\section*{Notes: the compressive limit behind four silver films}

\subsection*{Readings}

Silver is evaporated onto a substrate held at $300$ K, with the same flux for every film and a growth rate $R=0.2$ nm/s. The films have columnar grains of width $L$, which stays constant through the thickness interval used. Substrate curvature gives the force per width $f$ as a function of thickness $h$, and its slope $df/dh$ is the incremental stress. Tension counts as positive. The readings below were made for this exercise and are rounded as data are.

\begin{center}
\begin{tabular}{cccc}
film & $L$ (nm) & $n=L_1/L$ & $df/dh$ (MPa)\\ \hline
1 & $120$ & 1 & $-27$\\
2 & $60$ & 2 & $-108$\\
3 & $40$ & 3 & $-134$\\
4 & $30$ & 4 & $-144$
\end{tabular}
\end{center}

The standard uncertainties, also made for the exercise, are:
\begin{itemize}
\item $u=2$ MPa on each slope, independent from film to film;
\item $r=2$ percent on each grain width, also independent;
\item $s=3$ percent on the curvature calibration, common to all films;
\item $u_T=3$ K on the temperature.
\end{itemize}

I want the stress at which insertion of adatoms into the grain boundaries stops, and from it the supersaturation of the adatoms. Films 1 to 3 determine the parameters. I keep film 4 for a test.

\subsection*{Where insertion stops}

I first need the free energy gained when an adatom leaves the surface. Let $N_a$ adatoms occupy $N_s$ sites as an ideal dilute gas, with free energy $e_0$ per adatom apart from the configurational part. Then
\begin{equation}
F=N_a e_0+k_BT\left[N_a\ln\frac{N_a}{N_s}-N_a\right],\qquad
\mu=\frac{\partial F}{\partial N_a}=e_0+k_BT\ln\frac{N_a}{N_s}.
\end{equation}
I measure $\mu$ from its value $\mu_0$ in equilibrium with the unstressed crystal. With $S$ the adatom concentration divided by its value in that equilibrium,
\begin{equation}
\Delta\mu=\mu-\mu_0=k_BT\ln S .
\label{eq:gas}
\end{equation}

Next comes the cost of insertion. I take square grains of width $L$ in a layer of height $a$, clamped laterally by the substrate. The layer starts with equibiaxial strain $\varepsilon_T$. Inserting $N$ atoms of volume $\Omega$ per grain, shared equally between the two sets of boundaries, opens each boundary by $\delta=N\Omega/(2La)$. To leading order in strain,
\begin{equation}
\varepsilon=\varepsilon_T-\frac{N\Omega}{2L^2a},\qquad
E=M\varepsilon^2L^2a,\qquad
\frac{\partial E}{\partial N}=-M\varepsilon\,\Omega=-\sigma\Omega ,
\end{equation}
where $M$ is the biaxial modulus and $\sigma=M\varepsilon$. I assume that insertion leaves the boundary's own free energy per area unchanged. Moving one adatom into the boundary then changes the free energy by $-\sigma\Omega-\Delta\mu$. Setting this to zero gives the limiting stress
\begin{equation}
\boxed{\;\sigma_C=-\frac{\Delta\mu}{\Omega}=-\frac{k_BT}{\Omega}\ln S\;}
\label{eq:limit}
\end{equation}
For $S>1$ it is compressive. The first equality needs exchange equilibrium; the second also needs the ideal dilute gas.

\subsection*{How a layer approaches the limit}

A growing layer is exposed for a finite time, so its stress need not reach $\sigma_C$. My kinetic premises are these:
\begin{itemize}
\item every layer closes with the same tension $\sigma_T$, whatever $L$;
\item it exchanges atoms with the surface for the time $a/R$ and is then sealed at constant stress;
\item $S$ is the same for all four films;
\item the net insertion rate per length of boundary is linear in the driving free energy over the whole stress range, $J=k(\Delta\mu+\sigma\Omega)/(k_BT)$.
\end{itemize}
The boundary opens at the rate $J\Omega/a$, hence
\begin{equation}
\frac{d\sigma}{dt}=-\frac{M\Omega}{La}\,J
=-\frac{Mk\Omega^2}{La\,k_BT}\,(\sigma-\sigma_C).
\end{equation}
Integration over the exposure time $a/R$ removes $a$ from the result:
\begin{equation}
\sigma(L)=\sigma_C+(\sigma_T-\sigma_C)\,e^{-\ell/L},\qquad
\ell=\frac{Mk\Omega^2}{R\,k_BT}.
\label{eq:forward}
\end{equation}
Sealed layers keep their stress, so each new layer adds $\sigma(L)\,a$ to $f$. The measured slope is therefore $\sigma(L)$. As $L\to0$ at fixed $\ell$, it tends to $\sigma_C$.

\subsection*{Inversion}

The first three grain widths are equally spaced in $1/L$. With $q=e^{-\ell/L_1}$ the model becomes a geometric sequence,
\begin{equation}
\sigma_n=\sigma_C+(\sigma_T-\sigma_C)q^n,\qquad n=1,2,3 .
\end{equation}
Successive differences have the ratio $q$, which gives
\begin{equation}
q=\frac{\sigma_3-\sigma_2}{\sigma_2-\sigma_1},\qquad
\sigma_C=\frac{\sigma_1\sigma_3-\sigma_2^2}{\sigma_1+\sigma_3-2\sigma_2},\qquad
\sigma_T=\sigma_1-\frac{(\sigma_2-\sigma_1)^2}{\sigma_3-\sigma_2}.
\label{eq:inverse}
\end{equation}
The readings yield $q=0.321$ and
\begin{equation}
\sigma_C=-146.3\ \mathrm{MPa},\qquad
\sigma_T=225\ \mathrm{MPa},\qquad
\ell=-L_1\ln q=136\ \mathrm{nm}.
\end{equation}
Put back into \eqref{eq:forward}, these three values reproduce the three slopes.

To pass from stress to chemical potential I use an assumed atomic volume $\Omega=0.017$ nm$^3$. The quantities that follow from it belong to this model film. From \eqref{eq:limit},
\begin{equation}
\Delta\mu=-\sigma_C\Omega=15.5\ \mathrm{meV},\qquad
\ln S=\frac{\Delta\mu}{k_BT}=0.600,\qquad
S=1.82.
\end{equation}

The rate coefficient $k$ also needs $M$. I assume a (111) texture. Let the in-plane strain be $\varepsilon$, the normal strain $\varepsilon_z$, and $K=C_{11}+2C_{12}$. In the cubic axes every diagonal stress is $K(2\varepsilon+\varepsilon_z)/3$ and every off-diagonal stress is $2C_{44}(\varepsilon_z-\varepsilon)/3$. The normal stress is the diagonal value plus twice the off-diagonal one, and the in-plane stress is their difference. Setting the normal stress to zero gives
\begin{equation}
\varepsilon_z=\frac{4C_{44}-2K}{K+4C_{44}}\,\varepsilon,\qquad
M=\frac{6C_{44}K}{K+4C_{44}} .
\end{equation}
The compiled room-temperature values listed by Blaschke are $C_{11}=123.99$ GPa, $C_{12}=93.67$ GPa and $C_{44}=46.12$ GPa. They give $M=174$ GPa, and then
\begin{equation}
k=\frac{\ell R\,k_BT}{M\Omega^2}=2.25\ \mathrm{nm^{-1}\,s^{-1}} .
\end{equation}
The inferred closing strain $\sigma_T/M$ is $0.13$ percent, consistent with an expansion in small strain.

\subsection*{How the data errors carry through}

All propagation here is first order. Differentiating $\sigma_C$ in \eqref{eq:inverse} and inserting the geometric sequence gives the weights
\begin{equation}
g_1=\frac{q^2}{(1-q)^2},\qquad
g_2=-\frac{2q}{(1-q)^2},\qquad
g_3=\frac{1}{(1-q)^2}.
\label{eq:weights}
\end{equation}
They sum to one, as they must: a common offset of the slopes shifts $\sigma_C$ by that offset. As $q\to1$ the weights diverge, because the three films then no longer show the curvature of the exponential.

An error in a grain width acts like an error in the slope assigned to the nominal width. Since $L\,d\sigma/dL=(\sigma-\sigma_C)\,\ell/L$, each film has the effective uncertainty
\begin{equation}
u_n^2=u^2+\left[r\,(\sigma_n-\sigma_C)\,\frac{\ell}{L_n}\right]^2 .
\end{equation}
For films 1, 2 and 3 this is $3.4$, $2.7$ and $2.2$ MPa. The corresponding contributions $|g_n|u_n$ to the limit are $0.75$, $3.7$ and $4.7$ MPa. Film 3 contributes most, so repeating its measurement is the first improvement I would make.

A relative error common to all grain widths would behave differently. It shifts the slopes in proportion to $nq^n$, and the weights cancel this shift:
\begin{equation}
g_1q+2g_2q^2+3g_3q^3=\frac{q^3(1-4+3)}{(1-q)^2}=0 .
\end{equation}
Such an error rescales $\ell$ and leaves $\sigma_C$ in place.

The calibration error multiplies every slope by one factor. Equation \eqref{eq:inverse} then multiplies $\sigma_C$ and $\sigma_T$ by the same factor and leaves $q$ unchanged. Therefore
\begin{equation}
u^2(\sigma_C)=\sum_{n=1}^{3}g_n^2u_n^2+(s\sigma_C)^2,\qquad
u(\sigma_C)=7.5\ \mathrm{MPa}.
\end{equation}
The difference $\sigma_3-\sigma_C=12.3$ MPa exceeds this uncertainty. Reading the slope of film 3 as the limit would thus introduce a bias larger than the standard uncertainty of the extrapolation.

For the supersaturation, $\ln S$ is proportional to $\sigma_C/T$, so
\begin{equation}
u(\ln S)=\ln S\,\sqrt{\left[\frac{u(\sigma_C)}{\sigma_C}\right]^2+\left[\frac{u_T}{T}\right]^2}=0.031,\qquad
u(S)=S\,u(\ln S)=0.06.
\end{equation}
I carry no uncertainty for the assumed $\Omega$. A relative change in it changes $\Delta\mu$ and $\ln S$ by the same relative amount.

The closing tension is less well determined. Its derivatives with respect to $\sigma_1,\sigma_2,\sigma_3$ are
\begin{equation}
1+\frac2q,\qquad -\frac2q-\frac1{q^2},\qquad \frac1{q^2},
\end{equation}
and with the calibration term they give $u(\sigma_T)=54$ MPa. This is larger than $u(\sigma_C)$.

For the length, put $A=\sigma_3-\sigma_2$ and $B=\sigma_2-\sigma_1$. Then $\ell=-L_1\ln(A/B)$ has the derivatives $-L_1/B$, $L_1(1/A+1/B)$ and $-L_1/A$, in the order of the films. They yield $u(\ell)=20$ nm. Because $k\propto\ell T$ at fixed $R$, $M$ and $\Omega$, the relative uncertainties of $\ell$ and $T$ combine to $u(k)=0.33$ nm$^{-1}$\,s$^{-1}$.

\subsection*{Test with the fourth film}

The geometric sequence predicts the slope of film 4 from the other three:
\begin{equation}
\sigma_4^{\mathrm{pred}}=\sigma_3+\frac{(\sigma_3-\sigma_2)^2}{\sigma_2-\sigma_1}=-142.3\ \mathrm{MPa}.
\end{equation}
Its derivatives are $q^2$, $-2q-q^2$ and $1+2q$. Combined with the effective uncertainty of film 4 itself, they give a standard uncertainty of $4.6$ MPa for reading minus prediction. The calibration factor multiplies both terms and cannot turn agreement into a mismatch, so I leave it out here. The difference found is $-1.7$ MPa, within one standard uncertainty. The fourth reading is consistent with the model.

The incremental stress $df/dh$ is plotted against the grain width $L$ at $T=300$ K and $R=0.2$ nm/s, with the model curve held at $\sigma_C=-146.3$ MPa, $\sigma_T=225$ MPa and $\ell=136$ nm from films 1 to 3. The curve passes through those three readings and close to film 4, which was not used to determine it. Towards small $L$ it flattens onto the limit $\sigma_C$, which lies below all four readings.

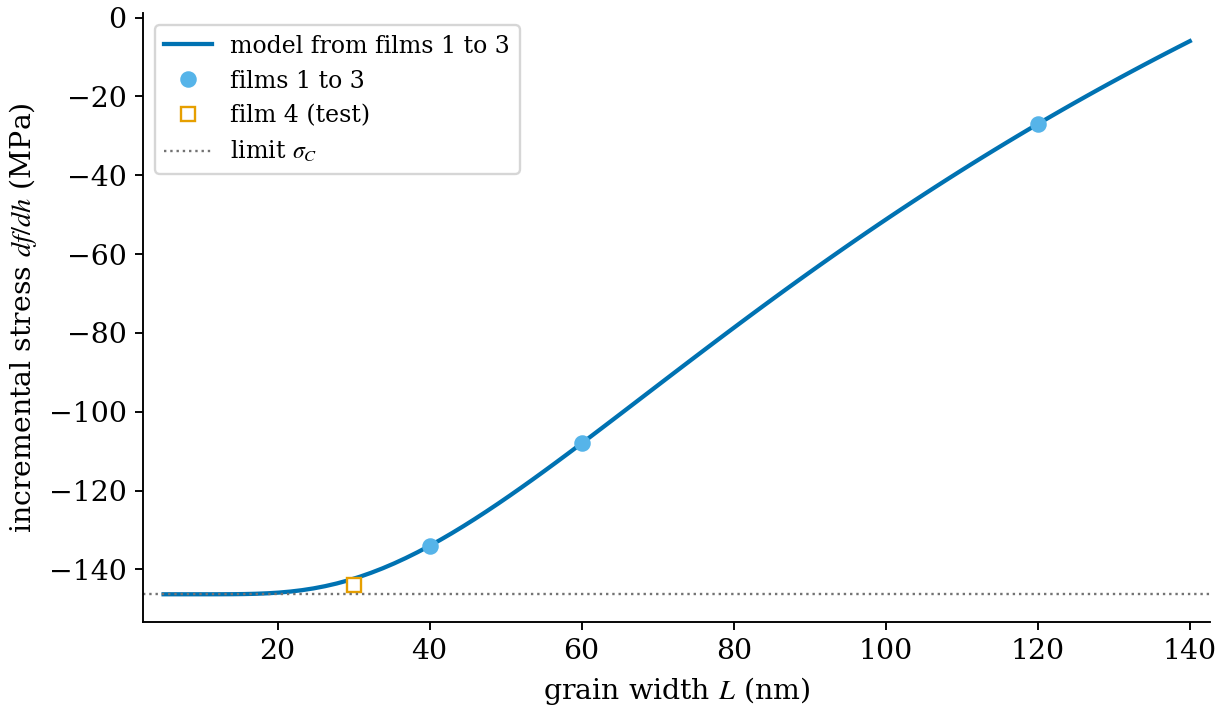

\subsection*{Result}

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard uncertainty\\ \hline
$\sigma_C$ (MPa) & $-146.3$ & $7.5$\\
$\Delta\mu$ (meV) & $15.5$ & $0.8$\\
$S$ & $1.82$ & $0.06$\\
$\sigma_T$ (MPa) & $225$ & $54$\\
$\ell$ (nm) & $136$ & $20$\\
$k$ (nm$^{-1}$\,s$^{-1}$) & $2.25$ & $0.33$
\end{tabular}
\end{center}

The value of $\sigma_C$ rests on the slopes, the grain widths and the kinetic premises. The step to $\Delta\mu$ adds exchange equilibrium and $\Omega$; the step to $S$ adds the temperature and the ideal dilute adatom gas.